# Depth resolution of medium-energy ion scattering with an electrostatic analyser

A proton that scatters from hafnium deep in an HfO₂ film leaves with less energy than one that scatters at the surface. An energy analyser therefore reads depth, and its energy width sets a depth width. For an analyser of constant relative width $r$ and a stopping power $S(E)=k\sqrt E$, that depth width at the surface is

$$
\delta x=\frac{r\sqrt{KE_0}}{k\left[\dfrac{\sqrt K}{\cos\theta_1}+\dfrac{1}{\cos\theta_2}\right]} .
$$

Two derivations follow. The first balances energy to first order in depth. The second solves the equation of motion and follows momentum through the whole film.

## Conventions and common premises

- $E_0$ is the beam energy, $E_1$ the energy of the proton outside the film after scattering, and $x$ the depth of the collision below the surface.
- $\theta_1$ is the angle between the incoming path and the surface normal, $\theta_2$ the angle between the outgoing path and the normal. Both lie between 0 and $\pi/2$, so grazing exit means $\theta_2\to\pi/2$. The path lengths are $x/\cos\theta_1$ inward and $x/\cos\theta_2$ outward.
- $S=-dE/ds$ is the energy lost per unit path length $s$. It is positive, and $k$ has one value throughout the film.
- The proton moves in straight lines apart from one elastic collision, and its speed is non-relativistic.
- The beam has one energy, and both directions are sharp.
- $\delta x$ is the depth interval that corresponds to the analyser's full width at half maximum, $\delta E$. Quantities are kept to first order in $r$.

### The collision

Let a proton of mass $M_1$ and momentum $p$ strike a hafnium atom of mass $M_2$ at rest and leave at scattering angle $\Theta$ with momentum $up$. Momentum conservation gives the recoil momentum squared as $p^2(1+u^2-2u\cos\Theta)$. Energy conservation then requires

$$
\frac{M_2}{M_1}(1-u^2)=1+u^2-2u\cos\Theta .
$$

For $M_2>M_1$ the positive root is

$$
u=\frac{M_1\cos\Theta+\sqrt{M_2^2-M_1^2\sin^2\Theta}}{M_1+M_2}.
$$

The kinetic energy is multiplied by $K=u^2$. This factor depends on the masses and on $\Theta$, but not on the energy, so it is the same at every depth.

### The analyser

In a static electric field, the path of a non-relativistic ion that enters at a given point and direction depends on its energy $E$ and charge $q$ through the ratio $qV/E$, where $V$ is the plate voltage. Fixed slits therefore pass a fixed range of $E/(qV)$. When $V$ is changed to select another energy, the width of the passed band scales with its centre:

$$
\delta E=rE_1 .
$$

At the surface $E_1=KE_0$, so the width there is $rKE_0$.

## Derivation 1: energy balance near the surface

**Inward leg.** For a small depth $x$, the proton reaches the hafnium atom with energy

$$
E_0-\frac{S(E_0)\,x}{\cos\theta_1}+O(x^2).
$$

Replacing $S$ along the path by its entrance value is correct to this order: the change of $S$ is itself proportional to $x$, and it is multiplied by a path length proportional to $x$.

**Collision.** Multiplication by $K$ gives

$$
KE_0-\frac{K\,S(E_0)\,x}{\cos\theta_1}+O(x^2).
$$

The energy lost on the way in thus enters the measured energy with a factor $K$.

**Outward leg.** The proton starts outward with an energy that differs from $KE_0$ by a term of order $x$. By the same argument, its loss is $S(KE_0)\,x/\cos\theta_2$ to first order. Hence

$$
E_1=KE_0-x\left[\frac{K\,S(E_0)}{\cos\theta_1}+\frac{S(KE_0)}{\cos\theta_2}\right]+O(x^2).
$$

**Energy to depth.** The bracket is the energy shift per unit depth at the surface. Dividing the analyser width by it gives

$$
\delta x=\frac{rKE_0}{\dfrac{K\,S(E_0)}{\cos\theta_1}+\dfrac{S(KE_0)}{\cos\theta_2}} .
$$

This form holds for any smooth stopping power.

**Stopping law.** Now insert $S(E_0)=k\sqrt{E_0}$ and $S(KE_0)=k\sqrt{KE_0}$. Because $K\sqrt{E_0}=\sqrt K\,\sqrt{KE_0}$, the denominator becomes

$$
k\sqrt{KE_0}\left[\frac{\sqrt K}{\cos\theta_1}+\frac1{\cos\theta_2}\right].
$$

One factor $\sqrt{KE_0}$ cancels against the numerator, and the stated result follows.

## Derivation 2: momentum through the whole film

**Equation of motion.** Write $m$ for the proton mass and $p=\sqrt{2mE}$ for its momentum. The stopping power is the retarding force, so

$$
\frac{dp}{dt}=-k\sqrt E=-\frac{k\,p}{\sqrt{2m}} .
$$

This is friction proportional to speed. Dividing by the speed $ds/dt=p/m$ removes the momentum from the right-hand side:

$$
\frac{dp}{ds}=-b,\qquad b=k\sqrt{\frac m2}.
$$

The proton loses equal momentum in equal path lengths, whatever its energy, as long as it is still moving.

**Both legs and the collision.** With $p_0=\sqrt{2mE_0}$, the momentum just before the collision is $p_0-bx/\cos\theta_1$. The collision multiplies it by $\sqrt K$, and the outward leg subtracts $bx/\cos\theta_2$. The exit momentum is

$$
p_1(x)=\sqrt K\,p_0-bGx,\qquad
G=\frac{\sqrt K}{\cos\theta_1}+\frac1{\cos\theta_2}.
$$

No expansion in $x$ has been made. The exit momentum is a straight line in depth for as long as the proton emerges.

**Analyser width in momentum.** From $p_1=\sqrt{2mE_1}$, a small energy interval $\delta E=rE_1$ corresponds to

$$
\delta p=\frac{dp_1}{dE_1}\,\delta E=\frac{p_1}{2E_1}\,rE_1=\frac r2\,p_1 .
$$

**Momentum to depth.** The slope of $p_1(x)$ has magnitude $bG$, so at depth $x$

$$
\delta x(x)=\frac{r\,p_1(x)}{2bG}
=\frac{r\sqrt K\,p_0}{2bG}-\frac{r x}{2}.
$$

At the surface the second term vanishes. Since $\sqrt K\,p_0=\sqrt{2mKE_0}$ and $2b=k\sqrt{2m}$, the mass cancels:

$$
\delta x(0)=\frac{r\sqrt{2mKE_0}}{k\sqrt{2m}\,G}=\frac{r\sqrt{KE_0}}{kG}.
$$

This is the stated result again. The route also gives its depth dependence: the instrumental width shrinks by $rx/2$ at depth $x$, because a slower exit proton meets a narrower analyser band.

## What each route assumes

Both routes use the common premises above. They differ in what they require of the stopping power.

| | Energy balance | Momentum |
|---|---|---|
| Stopping power | smooth near $E_0$ and near $KE_0$ | $k\sqrt E$ at every energy on the path |
| Where $k\sqrt E$ enters | at the end, at two energies | at the start, in the equation of motion |
| Depth | first order in $x$ | any depth from which the proton emerges |
| Yields in addition | a formula for general $S(E)$ | the width at depth $x$ |

If measured stopping powers at $E_0$ and $KE_0$ do not share one $k$, the general formula of the first route applies at the surface. If the law holds along the full path, the second route covers the whole film.

## What grazing exit does

Since $\sqrt K/\cos\theta_1$ is positive, dropping it from $G$ gives an upper bound:

$$
\delta x<\frac{r\sqrt{KE_0}}{k}\cos\theta_2 .
$$

The instrumental width therefore tends to zero as the exit direction approaches the surface. Call the resolution monolayer resolution when $\delta x\le d$, where $d$ is the spacing of atomic layers. Setting $\delta x=d$ gives the exit angle at which the analyser just reaches it:

$$
\frac1{\cos\theta_2}=\frac{r\sqrt{KE_0}}{kd}-\frac{\sqrt K}{\cos\theta_1}.
$$

## When straggling is small

Protons of equal path length do not all lose equal energy. Let this straggling add a variance $W$ per unit path length, with the same $W$ on both legs, and let the legs fluctuate independently. The collision multiplies an energy deviation by $K$, hence a variance by $K^2$. To first order in depth, the variance of the exit energy is

$$
\sigma^2=WxP,\qquad P=\frac{K^2}{\cos\theta_1}+\frac1{\cos\theta_2}.
$$

Take the analyser response and the straggling as independent Gaussians. A Gaussian has a full width at half maximum of $\sqrt{8\ln2}\,\sigma$, and the squares of independent widths add. Division by the surface energy slope $k\sqrt{KE_0}\,G$ gives the total depth width

$$
\delta x_{\rm tot}=\frac{\sqrt{(rKE_0)^2+8\ln2\;WxP}}{k\sqrt{KE_0}\,G}.
$$

Straggling is small when

$$
8\ln2\;WxP\ll(rKE_0)^2 .
$$

At fixed depth, the left side grows without bound as $\theta_2\to\pi/2$, whereas the right side cannot exceed $(rE_0)^2$, because $K\le1$. Grazing exit thus makes this condition harder to meet, even as it narrows the instrumental width.

To resolve one layer at depth $x$, the requirement $\delta x_{\rm tot}\le d$ can be solved for the straggling:

$$
W\le\frac{(d\,k\sqrt{KE_0}\,G)^2-(rKE_0)^2}{8\ln2\;xP}.
$$

## Worked model: protons on Hf in an HfO₂ film

Protons of 100 keV enter a film of thickness 3 nm at normal incidence, so $\cos\theta_1=1$ and $\Theta=\pi-\theta_2$. The hafnium mass is 178.49 amu. The film is a model with these assumed parameters:

- stopping power at the beam energy, 150 eV/nm, which fixes $k=S(E_0)/\sqrt{E_0}$ at 0.474 eV$^{1/2}$/nm;
- relative analyser width $r$ = 0.001;
- layer spacing $d$ = 0.25 nm;
- straggling $W$ = 20000 eV²/nm.

**One angle in steps.** At $\theta_2$ = 60°, the collision factor is $K$ = 0.9832. Protons scattered from surface hafnium leave with 98.32 keV, and the analyser width there is 98.3 eV. The surface energy slope is 445 eV/nm. Their quotient is the instrumental depth width, 0.221 nm.

Hafnium at the bottom of the film gives an exit energy of 96.99 keV by the momentum route. The instrumental width there is smaller than at the surface by $rx/2$ = 0.00150 nm.

**Several angles.** The last column includes straggling at a depth of one layer spacing, $x=d$.

| $\theta_2$ (degrees) | $K$ | instrumental $\delta x$ at surface (nm) | $\delta x_{\rm tot}$ at $x=d$ (nm) |
|---|---|---|---|
| 45 | 0.981 | 0.275 | 0.769 |
| 60 | 0.983 | 0.221 | 0.681 |
| 75 | 0.986 | 0.136 | 0.524 |
| 85 | 0.988 | 0.0531 | 0.321 |

The instrumental width is above the layer spacing in the first row and below it in the second. The two are equal at $\theta_2$ = 52.7°, found from the condition above with $K$ evaluated at the same angle.

With the assumed straggling, the total width at $x=d$ exceeds the layer spacing even in the last row. At that exit angle, one-layer resolution at $x=d$ requires $W$ to be at most 1.19 × 10⁴ eV²/nm. In this model the analyser alone reaches monolayer resolution at the surface, while straggling decides whether it survives to the next layer.

Exit angle $\theta_2$ runs along the horizontal axis of the plot, which shows the instrumental width at the surface and the total width at $x=d$ for $E_0$ = 100 keV, $r$ = 0.001, $d$ = 0.25 nm and $W$ = 20000 eV²/nm. Both widths shrink towards grazing exit, but the total width falls below the layer spacing only at a much larger angle than the instrumental width does.

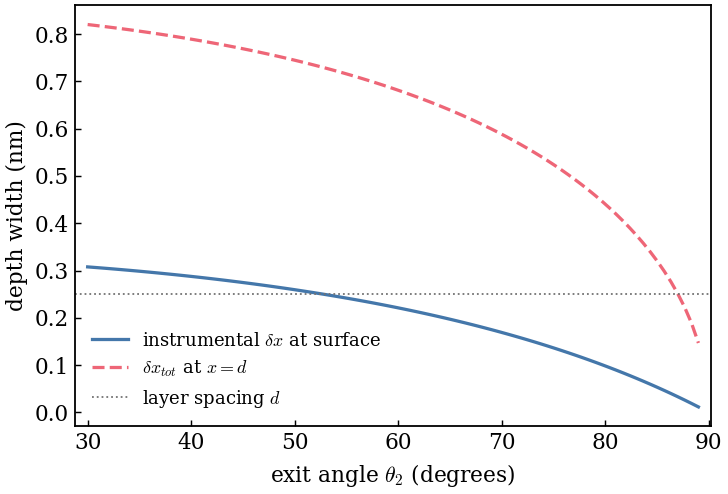

